Dear colleague,

Microwaves tuned one nuclear Larmor frequency away from an electron resonance can flip an electron and a nucleus together. Here is the derivation of the rate of that flip, of its scaling as $B_0^{-2}r^{-6}$, and of the nuclear polarisation it produces, with numbers for a model of $^{13}$C near a P1 centre in diamond.

## Premises and conventions

One electron spin $S=1/2$ with isotropic $g$ and one nuclear spin $I=1/2$ sit a distance $r$ apart in a field $B_0$ along $z$. They interact as point dipoles. The magnetic moments are $-\gamma_e\hbar\mathbf S$ and $\gamma_n\hbar\mathbf I$ with $\gamma_e,\gamma_n>0$. All frequencies are angular, and

$$\omega_e=\gamma_eB_0,\qquad \omega_n=\gamma_nB_0,\qquad d=\frac{\mu_0\gamma_e\gamma_n\hbar}{4\pi r^3}.$$

I assume $\omega_e\gg\omega_n\gg d$. Polarisations are $P_e=\langle 2S_z\rangle$ and $P_n=\langle 2I_z\rangle$, so the thermal $P_e$ is negative and the thermal $P_n$ positive.

## 1. The term that mixes nuclear states

Let $\mathbf n$ be the unit vector from electron to nucleus, at angle $\theta$ to $z$. The opposite signs of the two moments give the dipolar coupling

$$H_{dd}/\hbar=d\,[\,3(\mathbf S\cdot\mathbf n)(\mathbf I\cdot\mathbf n)-\mathbf S\cdot\mathbf I\,].$$

Choose the $x$ axis so that $\mathbf n=(\sin\theta,0,\cos\theta)$. Since $\omega_e$ is the largest frequency, I keep the part that commutes with $S_z$, which means dropping the terms in $S_x$ and $S_y$. The Hamiltonian becomes

$$H/\hbar=\omega_eS_z-\omega_nI_z+A\,S_zI_z+B\,S_zI_x,$$
$$A=d(3\cos^2\theta-1),\qquad B=3d\sin\theta\cos\theta .$$

## 2. Two quantisation axes for one nucleus

$S_z$ is conserved, so the nucleus has a separate Hamiltonian for each electron state $m_S=\pm1/2$:

$$h_\pm/\hbar=-\left(\omega_n\mp\frac A2\right)I_z\pm\frac B2I_x=-\nu_\pm\,(I_z\cos\eta_\pm+I_x\sin\eta_\pm),$$

$$\nu_\pm=\sqrt{\left(\omega_n\mp\frac A2\right)^2+\frac{B^2}{4}},\qquad \tan\eta_\pm=\frac{\mp B}{2\omega_n\mp A}.$$

With $|\alpha\rangle,|\beta\rangle$ the nuclear states of $I_z=\pm1/2$, the eigenstates are

$$|{\uparrow_\pm}\rangle=\cos\frac{\eta_\pm}2|\alpha\rangle+\sin\frac{\eta_\pm}2|\beta\rangle,\qquad
|{\downarrow_\pm}\rangle=-\sin\frac{\eta_\pm}2|\alpha\rangle+\cos\frac{\eta_\pm}2|\beta\rangle,$$

with energies $-\hbar\nu_\pm/2$ and $+\hbar\nu_\pm/2$. When the electron flips, the nuclear axis turns by

$$\delta=\eta_--\eta_+=\arctan\frac{B}{2\omega_n+A}+\arctan\frac{B}{2\omega_n-A}.$$

Multiplying out the states gives the overlaps

$$\langle\uparrow_-|\uparrow_+\rangle=\cos\frac\delta2,\qquad \langle\uparrow_-|\downarrow_+\rangle=\sin\frac\delta2,\qquad \langle\downarrow_-|\uparrow_+\rangle=-\sin\frac\delta2 .$$

The second and third belong to the forbidden transitions, in which both spins flip. Adding the electron energies $\pm\hbar\omega_e/2$ places these transitions at

$$\omega_e\pm\frac{\nu_++\nu_-}{2}=\omega_e\pm\left(\omega_n+\frac{B^2}{8\omega_n}+\dots\right).$$

The upper sign is the flip-flop $|\beta_e,\uparrow_-\rangle\leftrightarrow|\alpha_e,\downarrow_+\rangle$. The lower sign is the double flip $|\beta_e,\downarrow_-\rangle\leftrightarrow|\alpha_e,\uparrow_+\rangle$.

## 3. The forbidden rate

A linearly polarised microwave field perpendicular to $B_0$ adds $2\hbar\omega_1S_\perp\cos\omega t$. Its direction in the transverse plane changes the phase of the electron matrix element and leaves the magnitude $1/2$. The field also acts on the nucleus through $I_\perp$, but that operator conserves $m_S$ and therefore has no matrix element between the states joined here.

Fermi's golden rule, for weak driving and a line shape $f$ normalised over angular frequency, gives

$$W=2\pi\omega_1^2\cdot\frac14\cdot|\text{nuclear overlap}|^2 f(\omega).$$

Let every line have the same shape, and compare each at its own centre. Define $W_a=\frac{\pi}{2}\omega_1^2f_{\max}$, the rate for unit overlap. Then the allowed rate is $W_a\cos^2(\delta/2)$ and the forbidden rate is $W_f=W_a\sin^2(\delta/2)$.

For $d\ll\omega_n$ both $A$ and $B$ are small compared with $\omega_n$. The two arctangents each contribute $B/2\omega_n$, so $\delta=B/\omega_n$ to leading order. At this order the allowed rate equals $W_a$, and

$$\boxed{\,W_f=\left(\frac{B}{2\omega_n}\right)^2W_a=\frac94\,\frac{d^2}{\omega_n^2}\sin^2\theta\cos^2\theta\;W_a\,}$$

In a powder $\mathbf n$ is uniformly distributed over the sphere. With $u=\cos\theta$,

$$\langle\sin^2\theta\cos^2\theta\rangle=\frac12\int_{-1}^{1}(u^2-u^4)\,du=\frac13-\frac15=\frac2{15},$$

and therefore

$$\boxed{\,\langle W_f\rangle=\frac3{10}\left(\frac d{\omega_n}\right)^2W_a\,}$$

Since $d\propto r^{-3}$ is independent of field and $\omega_n\propto B_0$, this ratio scales as $B_0^{-2}r^{-6}$. The forbidden rate itself follows the same law if $\omega_1$ and $f_{\max}$ are held fixed while $B_0$ changes.

## 4. Where the nuclear polarisation goes

Let electron relaxation conserve the nuclear state and be fast enough to hold the electron at its thermal polarisation

$$P_e=-\tanh\frac{\hbar\omega_e}{2k_BT}$$

for either nuclear orientation. Weak mixing lets me label the nuclear states by $\alpha$ and $\beta$. The four populations are then products such as

$$p_{\alpha\beta}=\frac{(1+P_e)(1-P_n)}{4},\qquad p_{\beta\alpha}=\frac{(1-P_e)(1+P_n)}{4},$$

with the electron label first.

**Microwaves at $\omega_e+\omega_n$.** Each transfer $\alpha\beta\to\beta\alpha$ changes $2I_z$ by $+2$, so

$$\dot P_n=2W_f(p_{\alpha\beta}-p_{\beta\alpha})=W_f(P_e-P_n).$$

**Microwaves at $\omega_e-\omega_n$.** Each transfer $\alpha\alpha\to\beta\beta$ changes $2I_z$ by $-2$, so

$$\dot P_n=-2W_f(p_{\alpha\alpha}-p_{\beta\beta})=W_f(-P_e-P_n).$$

Write $P_t=\pm P_e$ for the two targets, with the upper sign for $\omega_e+\omega_n$. Collect all other nuclear relaxation in a time $T_{1n}$ that restores the thermal value $P_{n0}=\tanh(\hbar\omega_n/2k_BT)$:

$$\dot P_n=W_f(P_t-P_n)-\frac{P_n-P_{n0}}{T_{1n}}.$$

Setting the derivative to zero gives

$$P_n^{\infty}=\frac{W_fT_{1n}P_t+P_{n0}}{1+W_fT_{1n}}.$$

The nucleus thus reaches $\pm P_e$ in the limit $W_fT_{1n}\gg1$. Because $P_e<0$, the lower microwave frequency enhances the thermal nuclear polarisation and the upper one inverts it.

How large must $W_fT_{1n}$ be before the nucleus comes close to the full electron polarisation? The plot shows $P_n^{\infty}/|P_e|$ for both microwave frequencies, with $P_e$ and $P_{n0}$ fixed at their values in the diamond model below, at 3.4 T and 300 K. Both curves are about halfway to their targets at $W_fT_{1n}=1$, and at $W_fT_{1n}=10$ they have reached about 91 % of them.

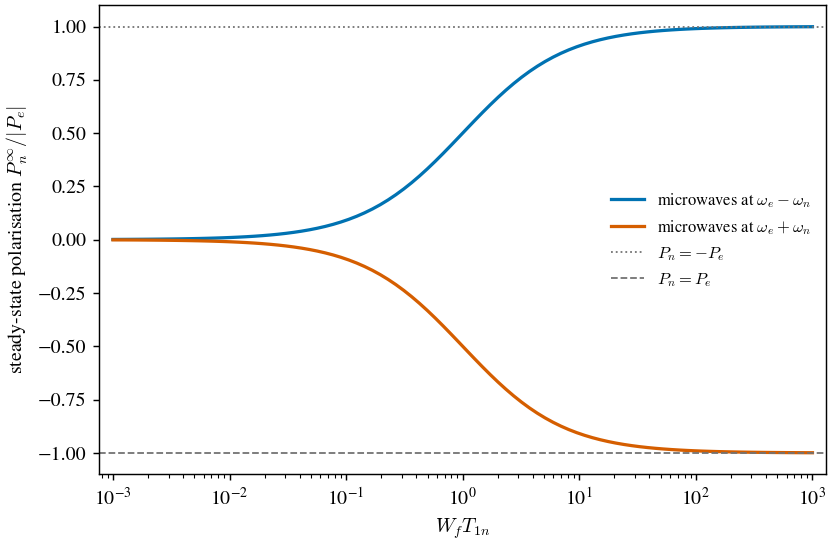

## 5. Numbers for the diamond setting at 3.4 T

I model the P1 centre as a single electron line with an assumed $g=$ 2, leaving out its nitrogen hyperfine structure. The nucleus has an assumed $\gamma_n/2\pi=$ 10.7 MHz/T. Take a powder at 300 K with $r=$ 1 nm. The results below belong to this model.

The frequencies are $\omega_e/2\pi=$ 95.2 GHz, $\omega_n/2\pi=$ 36.4 MHz and $d/2\pi=$ 19.8 kHz. The powder-averaged ratio of forbidden to allowed rate is

$$\frac{\langle W_f\rangle}{W_a}=\frac3{10}\left(\frac d{\omega_n}\right)^2=$$ 8.93 × 10⁻⁸.

For an absolute rate, assume a drive $\omega_1/2\pi=$ 20 kHz and a Lorentzian line with $T_2=$ 1000 ns:

$$f(\Delta)=\frac{T_2/\pi}{1+\Delta^2T_2^2},\qquad W_a=\frac{\omega_1^2T_2}{2}.$$

Here $\Delta$ is the offset from the line centre. This gives $W_a=$ 7900 s⁻¹ and $\langle W_f\rangle=$ 7.05 × 10⁻⁴ s⁻¹.

Four premises can be checked with these values:

- **Weak driving:** $(\omega_1T_2)^2=$ 0.016, small compared with 1.
- **One microwave frequency for all orientations:** the line shift $B^2/8\omega_n$ is at most $9d^2/32\omega_n$, because $|B|\le 3d/2$. Multiplied by $T_2$, this bound is 1.9 × 10⁻⁵, so the shift lies far inside the line width.
- **Little off-resonant saturation:** the allowed lines lie $\nu_+$ or $\nu_-$ away from the microwave frequency, and $\nu_\pm\ge\omega_n-d$. They are therefore driven at a rate of at most $W_{\rm off}=W_a/[1+(\omega_n-d)^2T_2^2]$. With an assumed electron relaxation time $T_{1e}=$ 1 ms, $2W_{\rm off}T_{1e}=$ 3.0 × 10⁻⁴.
- **Electron relaxation faster than the forbidden pumping:** the largest $W_f$, at $\theta=\pi/4$, is $\frac9{16}(d/\omega_n)^2W_a$. Its product with $T_{1e}$ is 1.3 × 10⁻⁶.

At $\omega_e-\omega_n$ the target is $P_t=-P_e=$ 0.00761, against a thermal $P_{n0}=$ 2.91 × 10⁻⁶. The available enhancement is a factor 2616. Starting from thermal equilibrium, where the $T_{1n}$ term vanishes, the powder-averaged polarisation grows at the initial rate

$$\langle\dot P_n\rangle=\langle W_f\rangle(P_t-P_{n0})=$$ 5.36 × 10⁻⁶ s⁻¹.

Doubling $B_0$ at the same $\omega_1$, $T_2$ and $r$ divides $\langle W_f\rangle$ by 4. Doubling $r$ at the same field divides it by $2^6$.